\section{Critical barrier thickness and surface-donor level from sheet densities}

\subsection{The surface-donor model}

An undoped, laterally uniform Al$_{0.3}$Ga$_{0.7}$N barrier of thickness $d$ and absolute permittivity $\varepsilon$ lies on undoped GaN, and $q>0$ is the elementary charge. The step in polarisation leaves a fixed sheet charge $\sigma>0$ at the interface. The polarisation of the GaN itself is taken to be compensated by fixed charge on the outer faces of the stack, so that the net fixed charge on the barrier surface is $-\sigma$. The field vanishes outside the stack and deep in the GaN.

The surface carries donors of areal density $N_D>\sigma/q$, neutral when filled, with a single level at an energy $E_D$ below the barrier conduction-band edge. That edge lies $\Delta E_c$ above the GaN edge at the interface, and we require $W=E_D-\Delta E_c>0$. The donors are the sole source of electrons, occupations are those of zero temperature, and the electron gas is a sheet of density $n_s$ at the interface. Neutrality then makes the density of ionised donors equal to $n_s$.

By Gauss's law the field in the barrier is $(\sigma-qn_s)/\varepsilon$, directed towards the surface, so the electron energy rises in that direction. Measured from the GaN conduction-band edge at the interface, the donor level lies at
\begin{equation}
E_{\mathrm s}=\frac{qd}{\varepsilon}\,(\sigma-qn_s)-W .
\label{eq:level}
\end{equation}
The Fermi energy $E_F$ of an occupied channel, measured from the same origin, is set to zero until the last subsection. With $n_s=0$, the filled donors lie below the channel states when $d$ is less than
\begin{equation}
d_{\mathrm{cr}}=\frac{\varepsilon\,(E_D-\Delta E_c)}{q\sigma}.
\label{eq:dcr}
\end{equation}
A transfer of electrons would lower $E_{\mathrm s}$ further, so the channel stays empty. For $d>d_{\mathrm{cr}}$, electrons pass into the channel until $E_{\mathrm s}=E_F=0$, which gives
\begin{equation}
n_s=\frac{\sigma}{q}\left(1-\frac{d_{\mathrm{cr}}}{d}\right).
\label{eq:ns}
\end{equation}
Because $n_s<\sigma/q<N_D$, the level remains partly filled and pins the Fermi level at the surface.

Strain relaxation is described by a degree $r$, equal to 0 for a coherently strained barrier and 1 for a fully relaxed one. With a piezoelectric charge proportional to the remaining strain,
\begin{equation}
\frac{\sigma}{q}=A_{\mathrm{sp}}+(1-r)A_{\mathrm{pz}},
\label{eq:relax}
\end{equation}
where $qA_{\mathrm{sp}}$ is the spontaneous contribution and $qA_{\mathrm{pz}}$ the piezoelectric contribution at full strain.

\subsection{Data and unknowns}

Table~\ref{tab:data} lists rounded sheet densities, made for this exercise, of $N=6$ partly relaxed barriers. All samples are taken to share the same $r$ and $E_D$. Each density has an independent random error of zero mean and standard deviation $s=2 \times 10^{11}\,\mathrm{cm^{-2}}$. In addition, the density scale has a common calibration uncertainty of 2\,\% and the thickness scale one of 3\,\%; the thicknesses have no random error. All uncertainties are standard deviations. The unknowns are $\sigma$, $d_{\mathrm{cr}}$, $E_D$ and $r$.

\begin{table}[ht]
\centering
\caption{Sheet densities made for the exercise.}
\label{tab:data}
\begin{tabular}{cc}
\hline
$d$ (nm) & $n_s$ (cm$^{-2}$)\\
\hline
8 & $3.9 \times 10^{12}$\\
10 & $5.4 \times 10^{12}$\\
13 & $7.5 \times 10^{12}$\\
17 & $8.4 \times 10^{12}$\\
22 & $9.7 \times 10^{12}$\\
30 & $1.04 \times 10^{13}$\\
\hline
\end{tabular}
\end{table}

Every sample holds a gas, so Eq.~\eqref{eq:ns} applies to each. In the variable $x=1/d$ it is a straight line,
\begin{equation}
n_s=A-Bx,\qquad A=\frac{\sigma}{q},\qquad B=\frac{\varepsilon W}{q^2},\qquad d_{\mathrm{cr}}=\frac{B}{A}.
\label{eq:line}
\end{equation}
The data therefore determine two combinations of the parameters. The charge $\sigma$ and the threshold $d_{\mathrm{cr}}$ need no further input, whereas $W$ needs $\varepsilon$, $E_D$ needs $\Delta E_c$ as well, and $r$ needs $A_{\mathrm{sp}}$ and $A_{\mathrm{pz}}$.

We assume that the barrier has the static dielectric constant of GaN along $c$, $\varepsilon/\varepsilon_0=10.4$ (compiled value, Ioffe Institute), with an assumed uncertainty of 5\,\%. We further assume $\Delta E_c=(0.4\pm0.05)$\,eV, $A_{\mathrm{sp}}=10^{13}\,\mathrm{cm^{-2}}$ and $A_{\mathrm{pz}}=7 \times 10^{12}\,\mathrm{cm^{-2}}$, the last two each with an uncertainty of 10\,\%. The inferred values belong to this model system.

\subsection{Inversion and random errors}

Let $n_i$ be the density at $x_i=1/d_i$, let a bar denote the mean over the samples, and put $S=\sum_i(x_i-\bar x)^2$. Setting the derivatives of $\chi^2=\sum_i(n_i-A+Bx_i)^2/s^2$ with respect to $A$ and $B$ to zero yields
\begin{equation}
B=-\frac{1}{S}\sum_i(x_i-\bar x)\,n_i,\qquad A=\bar n+B\bar x .
\label{eq:fit}
\end{equation}
The data give $\bar x=0.0733\,\mathrm{nm^{-1}}$, $S=0.00598\,\mathrm{nm^{-2}}$ and $\bar n=7.55 \times 10^{12}\,\mathrm{cm^{-2}}$. Hence $B=7.23 \times 10^{6}\,\mathrm{cm^{-1}}$ and $A=1.28 \times 10^{13}\,\mathrm{cm^{-2}}$, or $\sigma=0.0206\,\mathrm{C\,m^{-2}}$. The minimum is $\chi^2=4.0$ for $N-2=4$ degrees of freedom.

Both $\bar n$ and $B$ are linear in the $n_i$, with variances $s^2/N$ and $s^2/S$. They are uncorrelated because $\sum_i(x_i-\bar x)=0$. Writing $u$ for the standard deviation due to the random errors, we obtain
\begin{equation}
u_A^2=s^2\left(\frac1N+\frac{\bar x^2}{S}\right),\qquad
u_B^2=\frac{s^2}{S},\qquad
\operatorname{cov}(A,B)=\frac{s^2\bar x}{S}.
\label{eq:cov}
\end{equation}
The threshold satisfies $1/d_{\mathrm{cr}}=\bar x+\bar n/B$. To first order in the errors,
\begin{equation}
-\frac{\delta d_{\mathrm{cr}}}{d_{\mathrm{cr}}^2}
=\frac{\delta\bar n-(1/d_{\mathrm{cr}}-\bar x)\,\delta B}{B}.
\end{equation}
Adding the variances of the two uncorrelated terms and using $B=Ad_{\mathrm{cr}}$ gives
\begin{equation}
\frac{u_d}{d_{\mathrm{cr}}}=\frac{s}{A}
\sqrt{\frac1N+\frac{(1/d_{\mathrm{cr}}-\bar x)^2}{S}} .
\label{eq:ud}
\end{equation}
The second term under the root grows with the distance over which the line is extrapolated, from the mean of the data to the threshold. Here $u_d=0.12$\,nm. The correlation coefficient of $A$ and $B$ is $0.92$, and a positive correlation makes their errors partly cancel in the ratio $B/A$. Omitting the covariance would give the larger value 0.22\,nm.

\subsection{Calibration and parameter errors}

Let the densities, the thicknesses and the permittivity used in the analysis be too large by the factors $1+\eta_n$, $1+\eta_d$ and $1+\eta_\varepsilon$. By Eq.~\eqref{eq:fit}, $A$ is multiplied by $1+\eta_n$ and $B$ by $(1+\eta_n)(1+\eta_d)$. With $W=q^2B/\varepsilon$, the first-order changes are
\begin{equation}
\frac{\delta A}{A}=\eta_n,\qquad
\frac{\delta d_{\mathrm{cr}}}{d_{\mathrm{cr}}}=\eta_d,\qquad
\frac{\delta W}{W}=\eta_n+\eta_d-\eta_\varepsilon .
\label{eq:scale}
\end{equation}
The density calibration thus drops out of the threshold, and the thickness calibration drops out of $\sigma$. The random error of $W$ is $Wu_B/B$. From the definition of $W$ and from Eq.~\eqref{eq:relax}, any errors of $W$ and $A$ carry through as
\begin{equation}
\delta E_D=\delta W+\delta(\Delta E_c),\qquad
\delta r=\frac{-\delta A+\delta A_{\mathrm{sp}}+(1-r)\,\delta A_{\mathrm{pz}}}{A_{\mathrm{pz}}} .
\label{eq:derived}
\end{equation}
The random, calibration and parameter errors are taken as mutually independent, so their contributions add in quadrature to the totals in Table~\ref{tab:result}.

\begin{table}[ht]
\centering
\caption{Inferred parameters of the model with $E_F=0$, and their standard deviations.}
\label{tab:result}
\begin{tabular}{lccc}
\hline
Quantity & Value & Random & Total\\
\hline
$\sigma/q$ (cm$^{-2}$) & $1.28 \times 10^{13}$ & $2.1 \times 10^{11}$ & $3.3 \times 10^{11}$\\
$d_{\mathrm{cr}}$ (nm) & 5.63 & 0.12 & 0.21\\
$W$ (eV) & 1.26 & 0.04 & 0.09\\
$E_D$ (eV) & 1.66 & 0.04 & 0.10\\
$r$ & 0.59 & 0.03 & 0.16\\
\hline
\end{tabular}
\end{table}

The largest single contribution to the uncertainty of $W$ comes from the permittivity, and the largest for $r$ comes from $A_{\mathrm{sp}}$; repeating the density readings reduces neither. At fixed $W$ and $\varepsilon$, a coherently strained barrier would have the threshold $B/(A_{\mathrm{sp}}+A_{\mathrm{pz}})=4.25$\,nm. A barrier with a thickness between this value and 5.63\,nm therefore holds a gas when coherently strained and none at the inferred relaxation.

The plot below shows the densities of Table~\ref{tab:data} against thickness, with Eq.~\eqref{eq:ns} drawn for the inferred $r=0.59$ and for $r=0$, both at $W=1.26$\,eV and $\varepsilon/\varepsilon_0=10.4$. Relaxation moves the threshold from 4.25\,nm to 5.63\,nm and lowers the density at every thickness that holds a gas. The fitted threshold lies below the thinnest sample and the limit $\sigma/q$ lies well above the largest density, so both are found by extrapolation.

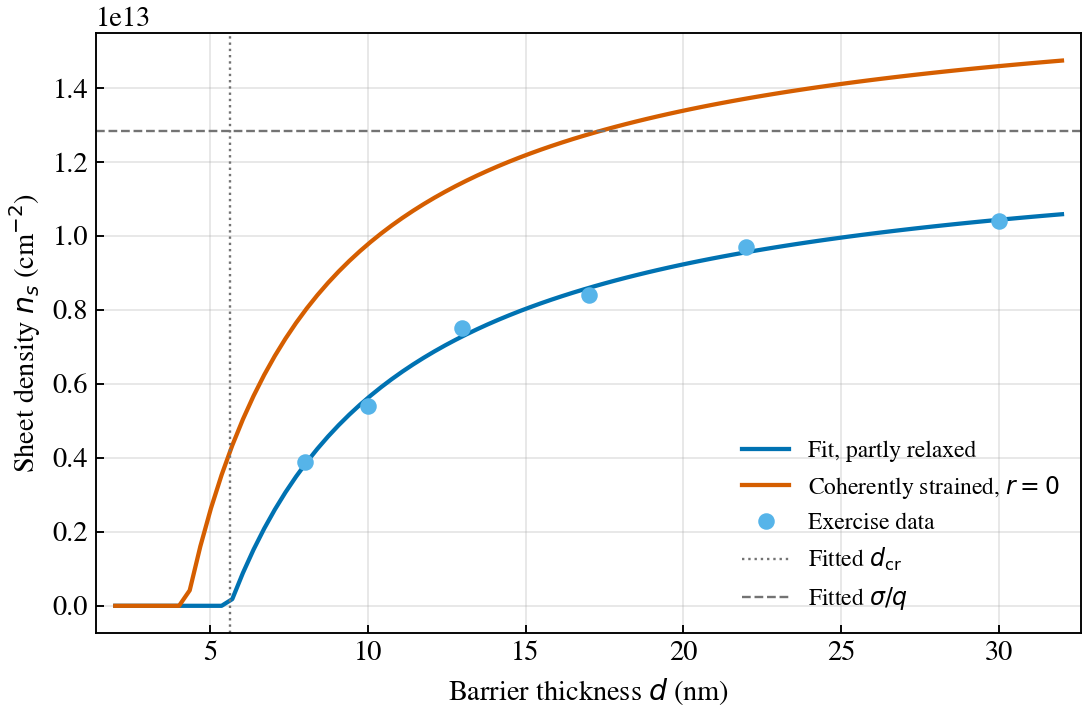

\subsection{Sensitivity to the channel Fermi energy}

To find the effect of band filling on the inversion, let the electrons occupy one spin-degenerate parabolic subband whose bottom is held at the GaN band edge, with an assumed mass $m^*=0.2\,m_e$. Then $E_F=\pi\hbar^2n_s/m^*$, and the condition $E_{\mathrm s}=E_F$ with Eq.~\eqref{eq:level} gives
\begin{equation}
n_s=A\,\frac{d-d_{\mathrm{cr}}}{d+d_0}
=A-\frac{A\,(d_{\mathrm{cr}}+d_0)}{d+d_0},\qquad
d_0=\frac{\pi\hbar^2\varepsilon}{m^*q^2}.
\label{eq:fill}
\end{equation}
The threshold is still given by Eq.~\eqref{eq:dcr}, and $d_0=0.688$\,nm. The density is now linear in $1/(d+d_0)$, so Eq.~\eqref{eq:fit} applies with this variable in place of $x$ and returns $A(d_{\mathrm{cr}}+d_0)$ in place of $B$. The result is $\sigma/q=1.31 \times 10^{13}\,\mathrm{cm^{-2}}$, $d_{\mathrm{cr}}=5.44$\,nm and $W=1.24$\,eV, with $\chi^2=4.0$.

The two values of $\chi^2$ differ by less than 1, so these data do not decide between the two treatments of $E_F$. Yet $\sigma$ and $d_{\mathrm{cr}}$ shift by more than their random standard deviations, while $W$ shifts by less than its own. Finally, a constant subband energy $E_0$ added to $E_F$ enters the balance $E_{\mathrm s}=E_F$ through the sum $W+E_0$. It leaves the fitted line unchanged, and an analysis that omits it overestimates $E_D$ by $E_0$.